# Gradient of a coordination-number-dependent dispersion correction

A dispersion correction whose $C_6$ coefficients depend on coordination numbers changes in two ways when an atom moves. The distances from that atom change, and so do the coefficients, including those of pairs that do not contain the moving atom. This page derives both contributions to the nuclear gradient, arranges them into passes of cost $O(N^2)$, and evaluates them for two H$_2$ molecules with one bond stretched.

## 1. Premises and conventions

We use atomic units: lengths in bohr ($a_0$), energies in hartree ($E_h$) and $C_6$ coefficients in $E_h a_0^6$. A prime denotes the derivative of a function of one distance.

**P1. Geometry.** There are $N$ atoms at distinct positions $\mathbf r_A$. We write $R_{AB}=|\mathbf r_A-\mathbf r_B|$ and $\mathbf e_{AB}=(\mathbf r_A-\mathbf r_B)/R_{AB}$, so $\mathbf e_{AB}=-\mathbf e_{BA}$ points from $B$ to $A$. The gradient on atom $K$ is $\mathbf G_K=\nabla_K E$, and the force is $-\mathbf G_K$.

**P2. Coordination numbers.** The coordination number of atom $A$, written $n_A\equiv\mathrm{CN}_A$, is

$$n_A=\sum_{B\ne A} g_{AB}(R_{AB}). \tag{1}$$

The counting function $g_{AB}=g_{BA}$ is fixed by the two elements and is twice continuously differentiable.

**P3. Interpolated coefficients.** The element of atom $A$ has a finite set of references $i$ with constant coordination numbers $\nu_i^A$. Each pair of elements has a constant table of reference $C_6$ values, $c_{ij}^{AB}=c_{ji}^{BA}$. For a given pair we drop the superscript on $c_{ij}$ and define

$$L_{ij}=\exp\left\{-k\left[(n_A-\nu_i^A)^2+(n_B-\nu_j^B)^2\right]\right\},\qquad Z=\sum_{ij}L_{ij},\qquad w_{ij}=\frac{L_{ij}}{Z}, \tag{2}$$

with $k=4$. The $C_6$ coefficient of the pair is

$$C_{AB}(n_A,n_B)=\sum_{ij}w_{ij}\,c_{ij}. \tag{3}$$

Every $L_{ij}$ is positive, so the weights are positive and sum to one. Hence $C_{AB}$ is a smooth function of both coordination numbers and lies between the smallest and largest entries of the table. The symmetry of the table gives $C_{AB}(n_A,n_B)=C_{BA}(n_B,n_A)$.

**P4. Energy.** With each pair counted once, the correction is

$$E=-\sum_{A<B}C_{AB}(n_A,n_B)\,h_{AB}(R_{AB}),\qquad h_{AB}(R)=\frac{f_{AB}(R)}{R^6}. \tag{4}$$

The damping function $f_{AB}=f_{BA}$ is fixed by the two elements, is twice continuously differentiable and does not depend on the coordination numbers. By the product rule, $h'=f'/R^6-6f/R^7$.

**P5. Relation to the self-consistent field.** The total energy is $E_{\rm SCF}+E$. Equations (1) to (4) contain no orbitals and no basis functions, so $E$ leaves the self-consistent-field equations unchanged. Its gradient is added to that of $E_{\rm SCF}$ and brings no basis-function derivatives and no orbital response.

## 2. Derivative of the interpolated coefficient

Treat $n_A$ and $n_B$ as independent variables and define

$$D_{AB}=\frac{\partial C_{AB}}{\partial n_A}.$$

The first index names the atom whose coordination number is varied. By the symmetry in P3, $\partial C_{AB}/\partial n_B=D_{BA}$, which need not equal $D_{AB}$.

**Step 1: the unnormalised weights.** Differentiating the exponent in (2), and then summing over $i$ and $j$, gives

$$\frac{\partial L_{ij}}{\partial n_A}=-2k\,(n_A-\nu_i^A)\,L_{ij},\qquad \frac{\partial Z}{\partial n_A}=-2k\,(n_A-\bar\nu^A)\,Z,$$

where $\bar\nu^A=\sum_{ij}w_{ij}\nu_i^A$ is the weighted mean of the reference coordination numbers.

**Step 2: the normalised weights.** The quotient rule applied to $w_{ij}=L_{ij}/Z$ gives

$$\frac{\partial w_{ij}}{\partial n_A}=-2k\,(n_A-\nu_i^A)\,w_{ij}+2k\,(n_A-\bar\nu^A)\,w_{ij}=2k\,(\nu_i^A-\bar\nu^A)\,w_{ij}. \tag{5}$$

The explicit $n_A$ cancels between numerator and denominator. The derivatives (5) sum to zero, as the normalisation of the weights requires.

**Step 3: the coefficient.** The table is constant, so (3) and (5) give

$$D_{AB}=2k\sum_{ij}w_{ij}\,c_{ij}\,(\nu_i^A-\bar\nu^A)=2k\left[\sum_{ij}w_{ij}\,c_{ij}\,\nu_i^A-C_{AB}\,\bar\nu^A\right].$$

Inserting the definition of $\bar\nu^A$ in the last term and setting $k=4$, we obtain

$$\boxed{D_{AB}=8\sum_{ij}w_{ij}\,(c_{ij}-C_{AB})\,\nu_i^A} \tag{6}$$

Thus $D_{AB}$ is $2k$ times the covariance of $c_{ij}$ and $\nu_i^A$ under the weights $w_{ij}$. It vanishes if the element of $A$ has a single reference, because $\nu_i^A$ is then constant.

The covariance form also bounds the slope. By the Cauchy–Schwarz inequality, the magnitude of a covariance is at most the product of the two standard deviations. By Popoviciu's inequality, the standard deviation of a bounded quantity is at most half its range. If $\Delta\nu$ and $\Delta c$ are the ranges of $\nu_i^A$ and $c_{ij}$, then $|D_{AB}|\le (k/2)\,\Delta\nu\,\Delta c$.

**Step 4: factorisation.** Each $L_{ij}$ is a factor for $A$ times a factor for $B$, so the double sum $Z$ is a product of two single sums. Therefore $w_{ij}=p_i^A p_j^B$, with

$$p_i^A=\frac{\exp[-k(n_A-\nu_i^A)^2]}{\sum_l\exp[-k(n_A-\nu_l^A)^2]},\qquad q_i^A\equiv\frac{dp_i^A}{dn_A}=2k\,(\nu_i^A-\bar\nu^A)\,p_i^A. \tag{7}$$

The expression for $q_i^A$ follows by summing (5) over $j$. The mean $\bar\nu^A=\sum_i p_i^A\nu_i^A$ does not depend on the partner $B$, so $p^A$ and $q^A$ can be formed once per atom. The pair quantities are then

$$C_{AB}=\sum_{ij}p_i^A p_j^B c_{ij},\qquad D_{AB}=\sum_{ij}q_i^A p_j^B c_{ij},\qquad D_{BA}=\sum_{ij}p_i^A q_j^B c_{ij}. \tag{8}$$

## 3. Derivatives of the geometry

Differentiating $R_{AB}^2=(\mathbf r_A-\mathbf r_B)\cdot(\mathbf r_A-\mathbf r_B)$ and dividing by $2R_{AB}$, which is nonzero by P1, gives

$$\nabla_K R_{AB}=(\delta_{KA}-\delta_{KB})\,\mathbf e_{AB}. \tag{9}$$

From here on, $g_{AB}$, $h_{AB}$ and their derivatives are evaluated at $R_{AB}$. Apply (9) to the sum (1). If $K=A$, every term of the sum changes. If $K\ne A$, the single term $B=K$ changes, and its direction is $-\mathbf e_{AK}=\mathbf e_{KA}$. Hence

$$\nabla_K n_K=\sum_{B\ne K}g'_{KB}\,\mathbf e_{KB},\qquad \nabla_K n_A=g'_{KA}\,\mathbf e_{KA}\quad(A\ne K). \tag{10}$$

## 4. The gradient

**Step 5: product and chain rules.** A coefficient depends on the positions through its two coordination numbers, so

$$\nabla_K C_{AB}=D_{AB}\,\nabla_K n_A+D_{BA}\,\nabla_K n_B. \tag{11}$$

Differentiating (4) then gives

$$\mathbf G_K=-\sum_{A<B}C_{AB}\,h'_{AB}\,\nabla_K R_{AB}-\sum_{A<B}h_{AB}\left(D_{AB}\,\nabla_K n_A+D_{BA}\,\nabla_K n_B\right).$$

By (9), the first sum reduces to the pairs that contain $K$. The second sum runs over all pairs.

**Step 6: collect the terms of each atom.** In the part containing $D_{BA}$, exchange the names $A$ and $B$. Since $h_{AB}=h_{BA}$, it becomes the part containing $D_{AB}$, summed over $A>B$. The two parts together form a sum over all ordered pairs, in which $\nabla_K n_A$ multiplies

$$\Lambda_A\equiv\frac{\partial E}{\partial n_A}=-\sum_{B\ne A}D_{AB}\,h_{AB}. \tag{12}$$

This partial derivative is taken with the factors $h$ and the other coordination numbers held fixed. The gradient becomes

$$\mathbf G_K=-\sum_{B\ne K}C_{KB}\,h'_{KB}\,\mathbf e_{KB}+\sum_A\Lambda_A\,\nabla_K n_A. \tag{13}$$

We call the first sum the **pair term**: it is the gradient obtained with the coefficients frozen at their current values. We call the second the **coordination term**.

**Step 7: insert the derivatives of the coordination numbers.** Separate $A=K$ from $A\ne K$ and use (10):

$$\sum_A\Lambda_A\nabla_K n_A=\Lambda_K\sum_{B\ne K}g'_{KB}\,\mathbf e_{KB}+\sum_{B\ne K}\Lambda_B\,g'_{KB}\,\mathbf e_{KB}.$$

The first part comes from the change in the coordination number of $K$, and the second from the changes that $K$ causes in those of the other atoms. Both have the form of the pair term, so under P1 to P4

$$\boxed{\mathbf G_K=\sum_{B\ne K}S_{KB}\,\mathbf e_{KB},\qquad S_{AB}=-C_{AB}\,h'_{AB}+(\Lambda_A+\Lambda_B)\,g'_{AB}} \tag{14}$$

The scalar $S_{AB}=S_{BA}$ is the partial derivative $\partial E/\partial R_{AB}$ when (1) and (4) are read as functions of the distances. Its three contributions correspond to the three places where $R_{AB}$ enters: $h_{AB}$, $n_A$ and $n_B$. A positive $S_{AB}$ pulls the two atoms together, and a negative one pushes them apart.

## 5. Evaluation in passes over the pairs

Forming (11) for every pair and every atom $K$ would require $N^2(N-1)/2$ vectors, a cost of order $N^3$. Equation (14) avoids this because the sum over partners in (12) is done once, before any atom is displaced. Start with all accumulators at zero.

**Preparation.** For each pair $A<B$, add $g_{AB}$ to $n_A$ and to $n_B$. When the loop is complete, form $p^A$ and $q^A$ for each atom from (7). The energy itself requires this loop, whether or not a gradient is wanted.

**Pass 1: energy and pair term.** For each pair $A<B$:

1. Form $C_{AB}$, $D_{AB}$ and $D_{BA}$ from (8).
2. Add $-C_{AB}h_{AB}$ to $E$.
3. Add $-C_{AB}h'_{AB}\mathbf e_{AB}$ to $\mathbf G_A$ and subtract it from $\mathbf G_B$.
4. Add $-D_{AB}h_{AB}$ to $\Lambda_A$ and $-D_{BA}h_{AB}$ to $\Lambda_B$.

**Pass 2: coordination term.** For each pair $A<B$, add $(\Lambda_A+\Lambda_B)g'_{AB}\mathbf e_{AB}$ to $\mathbf G_A$ and subtract it from $\mathbf G_B$.

Pass 1 needs the completed coordination numbers, and pass 2 needs the completed $\Lambda_A$. Each loop visits $N(N-1)/2$ pairs. With at most $M$ references per element, the contractions (8) cost $O(M^2)$ per pair, and the stored per-atom data occupy $O(MN)$ memory. For a fixed reference set, the gradient therefore takes **two $O(N^2)$ passes once the coordination numbers are known**, or three loops over pairs starting from the positions.

## 6. Consequences

### Net force and torque

In (14), a pair contributes $S_{AB}\mathbf e_{AB}$ to $\mathbf G_A$ and the opposite vector to $\mathbf G_B$. These cancel in the sum over atoms. Their moments also cancel, because $\mathbf r_A-\mathbf r_B$ is parallel to $\mathbf e_{AB}$:

$$\sum_K\mathbf G_K=\mathbf 0,\qquad \sum_K\mathbf r_K\times\mathbf G_K=\sum_{A<B}S_{AB}\,(\mathbf r_A-\mathbf r_B)\times\mathbf e_{AB}=\mathbf 0.$$

The argument holds for the pair term and the coordination term separately. Checking these two sum rules therefore cannot reveal a missing coordination term.

### The force is a many-body force

For the rest of the page, take atoms of one element and the model functions

$$g(R)=\frac{1}{1+e^{\kappa(R-R_0)}},\qquad f(R)=\frac{R^6}{R^6+d^6},\qquad h(R)=\frac{1}{R^6+d^6}, \tag{15}$$

with positive constants $\kappa$, $R_0$ and $d$. Their derivatives, $g'=-\kappa g(1-g)$ and $h'=-6R^5h^2$, are both negative for $R>0$.

For three atoms that are not collinear, the three distances can be varied independently. If $E$ were a sum of functions of one distance each, $S_{12}=\partial E/\partial R_{12}$ would not depend on the position of atom 3. To test this, set $R_{12}=r$ and $R_{13}=R_{23}=R>r/2$. Then $n_1=n_2=g(r)+g(R)$ and $n_3=2g(R)$, and (12) and (14) give

$$S_{12}(r,R)=-C_{12}\,h'(r)-2g'(r)\left[D_{12}\,h(r)+D_{13}\,h(R)\right].$$

Now let $R\to\infty$. The coefficients and their derivatives are smooth in the coordination numbers, so they differ from their limits by terms of order $g(R)$, which decays exponentially. Since $R^6h(R)\to1$,

$$\lim_{R\to\infty}R^6\left[S_{12}(r,R)-S_{12}(r,\infty)\right]=-2g'(r)\,D_{13}, \tag{16}$$

with $D_{13}$ evaluated at $n_1=g(r)$ and $n_3=0$. Whenever this $D_{13}$ is nonzero, $S_{12}$ depends on $R$, and $E$ is not a sum of pair potentials. The distant atom then contributes a force along the bond that decays as $R^{-6}$, whereas its pair term, proportional to $h'(R)$, decays as $R^{-7}$.

### The pair term need not be a gradient

Let $x$ and $y$ be two coordinates of the geometry. The pair term along $x$ is $P_x=-\sum_{A<B}C_{AB}\,\partial_x h_{AB}$, and likewise for $y$. In the difference of the cross derivatives, the second derivatives of $h_{AB}$ cancel, leaving

$$\partial_yP_x-\partial_xP_y=\sum_{A<B}\left(\partial_xC_{AB}\,\partial_yh_{AB}-\partial_yC_{AB}\,\partial_xh_{AB}\right). \tag{17}$$

By Schwarz's theorem, this difference vanishes for the gradient of a twice continuously differentiable function. Where (17) is nonzero, the pair term taken without the coordination term is not the gradient of any energy.

## 7. Numerical illustration: two H$_2$ molecules, one bond stretched

### Model and geometry

All model parameters below are assumed, so the results belong to this model and are not measured properties of hydrogen. In (15) we assume $\kappa$ = 10 $a_0^{-1}$, $R_0$ = 1.7 $a_0$ and $d$ = 5 $a_0$. We assume two references, a free atom with $\nu_0=0$ and a bonded atom with $\nu_1=1$. The assumed table is $c_{00}$ = 8, $c_{01}=c_{10}$ = 5 and $c_{11}$ = 3, in $E_ha_0^6$.

The molecules are parallel. Atoms 1 and 2 lie at $(\mp a/2,0,0)$, and atoms 3 and 4 at $(\mp b/2,s,0)$. The stretched bond has length $a$ = 1.8 $a_0$, the other has $b$ = 1.4 $a_0$, and the separation is $s$ = 6 $a_0$. The intermolecular distances are

$$R_{13}=R_{24}=u=\sqrt{s^2+\tfrac14(a-b)^2},\qquad R_{14}=R_{23}=v=\sqrt{s^2+\tfrac14(a+b)^2}.$$

### Working formulas

By mirror symmetry, $n_1=n_2=g(a)+g(u)+g(v)$ and $n_3=n_4=g(b)+g(u)+g(v)$. Write $t_A=p_1^A$ for the weight of the bonded reference. Equation (7) gives

$$t_A=\frac{1}{1+e^{-k(2n_A-1)}},\qquad \frac{dt_A}{dn_A}=2k\,t_A(1-t_A),$$

and (8) becomes

$$C_{AB}=(1-t_A)(1-t_B)\,c_{00}+\left[t_A(1-t_B)+(1-t_A)t_B\right]c_{01}+t_At_B\,c_{11},$$

$$D_{AB}=8\,t_A(1-t_A)\left[(1-t_B)(c_{01}-c_{00})+t_B(c_{11}-c_{01})\right].$$

The four intermolecular pairs share one coefficient. With $H=h(u)+h(v)$, equations (4) and (12) read

$$E=-C_{12}h(a)-C_{34}h(b)-2C_{13}H,$$

$$\Lambda_1=\Lambda_2=-D_{12}h(a)-D_{13}H,\qquad \Lambda_3=\Lambda_4=-D_{34}h(b)-D_{31}H.$$

For any coordinate $x$, the chain rule gives $\partial E/\partial x=\sum_{A<B}S_{AB}\,\partial R_{AB}/\partial x$. Differentiating $u$ and $v$, each of which occurs twice, yields

$$\frac{\partial E}{\partial a}=S_{12}+\frac{a-b}{2u}S_{13}+\frac{a+b}{2v}S_{14},\qquad \frac{\partial E}{\partial b}=S_{34}-\frac{a-b}{2u}S_{13}+\frac{a+b}{2v}S_{14},$$

$$\frac{\partial E}{\partial s}=\frac{2s}{u}S_{13}+\frac{2s}{v}S_{14}.$$

The signs follow from the ordering $c_{00}>c_{01}>c_{11}$. Every $D_{AB}$ is negative, so every $\Lambda_A$ is positive. Since $g'$ and $h'$ are negative, the pair part of each $S_{AB}$ is positive and its coordination part is negative.

### Results

In the first table, $B$ is the bonded partner of $A$, and $X$ is an atom of the other molecule.

| Quantity | Stretched molecule ($A=1$) | Other molecule ($A=3$) |
|---|---|---|
| $n_A$ | 0.269 | 0.953 |
| $t_A$ | 0.136 | 0.974 |
| $g'_{AB}$ ($a_0^{-1}$) | −1.97 | −0.452 |
| $C_{AB}$ ($E_ha_0^6$) | 7.20 | 3.10 |
| $C_{AX}$ ($E_ha_0^6$) | 4.80 | 4.80 |
| $D_{AB}$ ($E_ha_0^6$) | −2.69 | −0.412 |
| $D_{AX}$ ($E_ha_0^6$) | −1.91 | −0.582 |
| $\Lambda_A$ ($\mu E_h$) | 229 | 43.6 |

The correction is $E$ = −944 $\mu E_h$. The second table gives its derivatives in $\mu E_h/a_0$. The last column is the central difference $[E(x+\delta)-E(x-\delta)]/2\delta$ with $\delta$ = 0.0001 $a_0$, computed from (1) to (4) with all coordination numbers re-evaluated at each displaced geometry.

| Coordinate | Pair term | Coordination term | Sum | Central difference |
|---|---|---|---|---|
| $a$ | 18.13 | -898.95 | -880.82 | -880.82 |
| $b$ | 11.37 | -39.41 | -28.04 | -28.04 |
| $s$ | 211.80 | −1.2 × 10⁻¹⁵ | 211.80 | 211.80 |

Along $s$, the pair term accounts for the derivative to the digits shown. Changing $s$ leaves both bond lengths fixed, and the intermolecular slopes $g'(u)$ and $g'(v)$ are exponentially small.

Along both bonds, the coordination term reverses the sign of the derivative. For the stretched bond its magnitude is 49.6 times that of the pair term. Lengthening this bond lowers $n_1$ and $n_2$, which raises the coefficients and makes $E$ more negative. The term is larger for $a$ than for $b$ because both $|g'|$ and $\Lambda_A$ are larger in the stretched molecule.

Of the coordination term along $a$, the part $-2g'(a)D_{13}H$ = −223 $\mu E_h/a_0$ comes from the intermolecular coefficients. It is the many-body force of (16), here exerted along the stretched bond by the two atoms of the other molecule.

The coordination term and its intermolecular part both peak near $a=R_0$, where the counting function is steepest, while the pair term grows only slowly with $a$. The figure shows their magnitudes on a logarithmic scale as $a$ is varied at fixed $b$ = 1.4 $a_0$ and $s$ = 6 $a_0$. Between the two points where the coordination term crosses the pair term, $\partial E/\partial a$ is negative, and freezing the coefficients gives it the wrong sign.

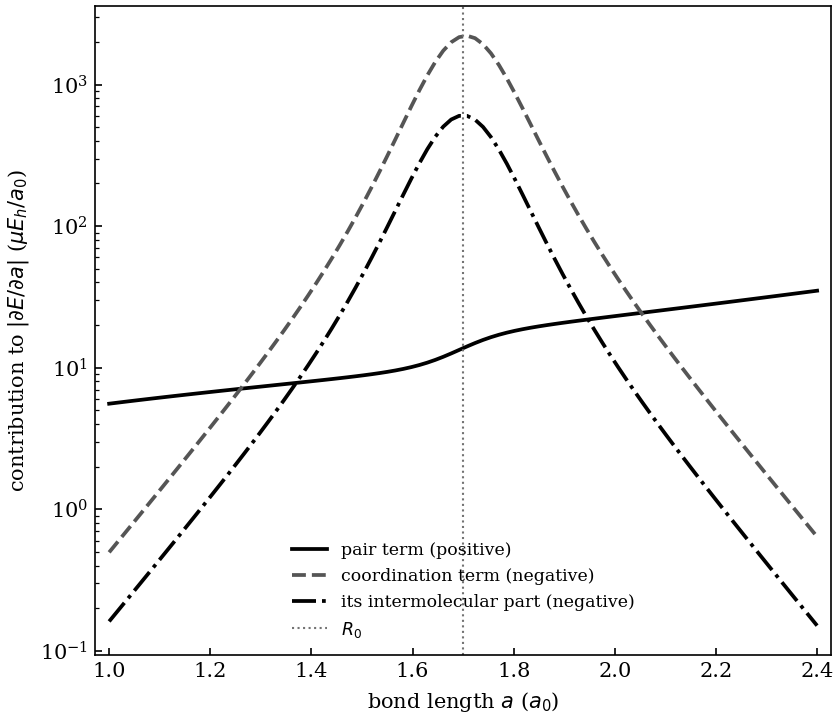

Finally, (17) with $x=a$ and $y=s$ gives −165 $\mu E_h/a_0^2$. This is nonzero, so near this geometry the pair term of the model is not the gradient of any energy, while its sum with the coordination term is the gradient of (4).